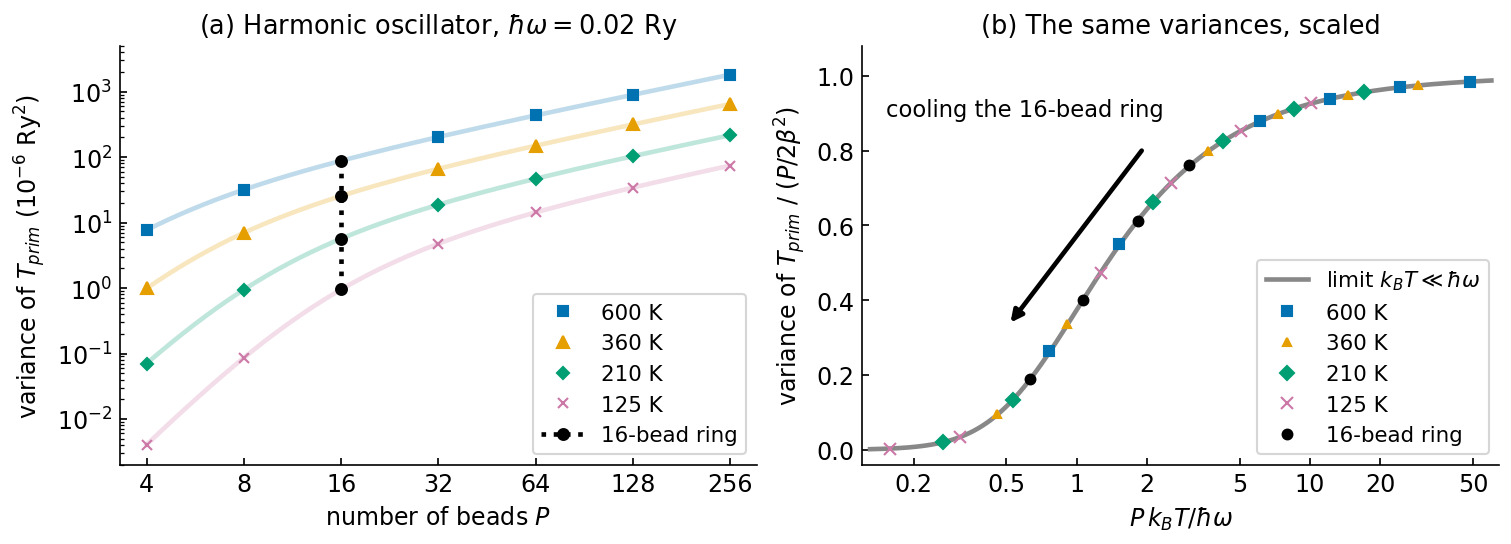

The calculation is finished: one particle in a one-dimensional harmonic well, written as a path-integral ring of $P$ beads joined by springs. The variances come from exact formulas, so there is no sampling noise in them. The quantity is the primitive kinetic-energy estimator,

$$T_{prim}=k_BT\left(\frac P2-S\right),$$

where $S$ is the spring energy of the ring divided by $k_BT$. Its variance tells me how noisy a simulation would be. It is not the quantum spread of the kinetic energy.

I'm following one ring, the 16-bead one, as it cools from 600 K to 125 K: down the dotted line in (a).

**The gaps between the black dots widen on the way down.** The four temperatures are spaced by nearly equal factors, about 1.7 each. At the right edge, at 256 beads, the four markers are spaced almost evenly, as a plain power of $T$ would require. My ring doesn't keep to that.

How far off is it? A ring with no well around it has a variance close to $P(k_BT)^2/2$. Cooling by $600/125=4.8$ should then quieten it by $4.8^2\approx23$. The dotted line spans a factor of about 90. So there is an extra factor of 4, and (b), where $P(k_BT)^2/2$ has been divided out ($\beta=1/k_BT$), shows it directly: compare the heights of the first and last black dots along the arrow.

**Idea:** the well is taking over from the springs. A ring mode held mainly by the well has little freedom to stretch its springs, so $S$ hardly fluctuates.

This can be tested mode by mode. In common units, mode $j$ feels a spring stiffness $a_j=4\sin^2(\pi j/P)$ and a well stiffness $\epsilon^2$, with $\epsilon=\hbar\omega/(Pk_BT)$. That is one over the horizontal coordinate of (b). The springs' share of the stiffness is

$$r_j=\frac{a_j}{a_j+\epsilon^2}.$$

Each mode is Gaussian, so it adds $r_j/2$ to the mean of $S$ and $r_j^2/2$ to its variance. The height in (b) should therefore be $\sum_j r_j^2/P$.

At 125 K, $k_BT=0.000792$ Ry, which gives $\epsilon^2=2.493$ for 16 beads. Modes $j$ and $16-j$ are equal, so eight rows are enough:

| $j$ | $a_j$ | $r_j$ | $r_j^2$ |
|---|---:|---:|---:|
| 1 | 0.1522 | 0.058 | 0.00 |
| 2 | 0.5858 | 0.190 | 0.04 |
| 3 | 1.2346 | 0.331 | 0.11 |
| 4 | 2.0000 | 0.445 | 0.20 |
| 5 | 2.7654 | 0.526 | 0.28 |
| 6 | 3.4142 | 0.578 | 0.33 |
| 7 | 3.8478 | 0.607 | 0.37 |
| 8 | 4.0000 | 0.616 | 0.38 |

Rows 1 to 7 count twice, row 8 once:

$$\sum_j r_j^2=2(1.33)+0.38=3.04.$$

Divided by 16, that lands on the lowest black dot in (b). The idea holds, and the table adds something I hadn't expected. The loss isn't confined to the long, floppy modes. Even in the stiffest one, where neighbouring beads move in opposite directions, the well supplies more than a third of the stiffness.

That makes me suspicious of the quiet. Neighbouring beads are supposed to be separated by a short step in imaginary time, with the springs dominating at that scale. Here they don't. In (b) the cold ring has slid past the leftmost blue square, which is a ring of only *four* beads at 600 K.

The third column gives the mean as well, with no new work:

$$\sum_j r_j=2(2.735)+0.616=6.086,$$

$$\langle T_{prim}\rangle=\frac{k_BT}{2}(16-6.086)\approx0.0039\ \text{Ry}.$$

The true kinetic energy at this temperature is practically the zero-point value, $\hbar\omega/4=0.0050$ Ry. The cold ring is 22% too low. The same sum at 600 K comes out only 1.3% below the exact value there.

So the extra factor of 4 in quietness and the growing error in the mean have one origin: $\epsilon$ has become too large. The ring became quieter than $T^2$ allows because it stopped resolving the path.

**What would a proper cooling look like?** Hold the ring at its 600 K position in (b), which means keeping $PT$ fixed. At 125 K that takes $16\times4.8\approx77$ beads. The scaled height then stays put, and the variance changes only through $PT^2$, that is, by a factor $1/4.8$:

$$\frac{88}{4.8}\approx18\quad(10^{-6}\ \text{Ry}^2).$$

Check in (a): follow the pink curve a little past 64 beads. It passes through that value.

The repaired ring is thus about 19 times noisier, in variance, than the 16-bead ring at the same temperature, and its mean is back to 1.3% low. For the next cooling run I'll raise $P$ as $1/T$, and if a variance falls faster than $PT^2$, I'll check the bead number before enjoying it.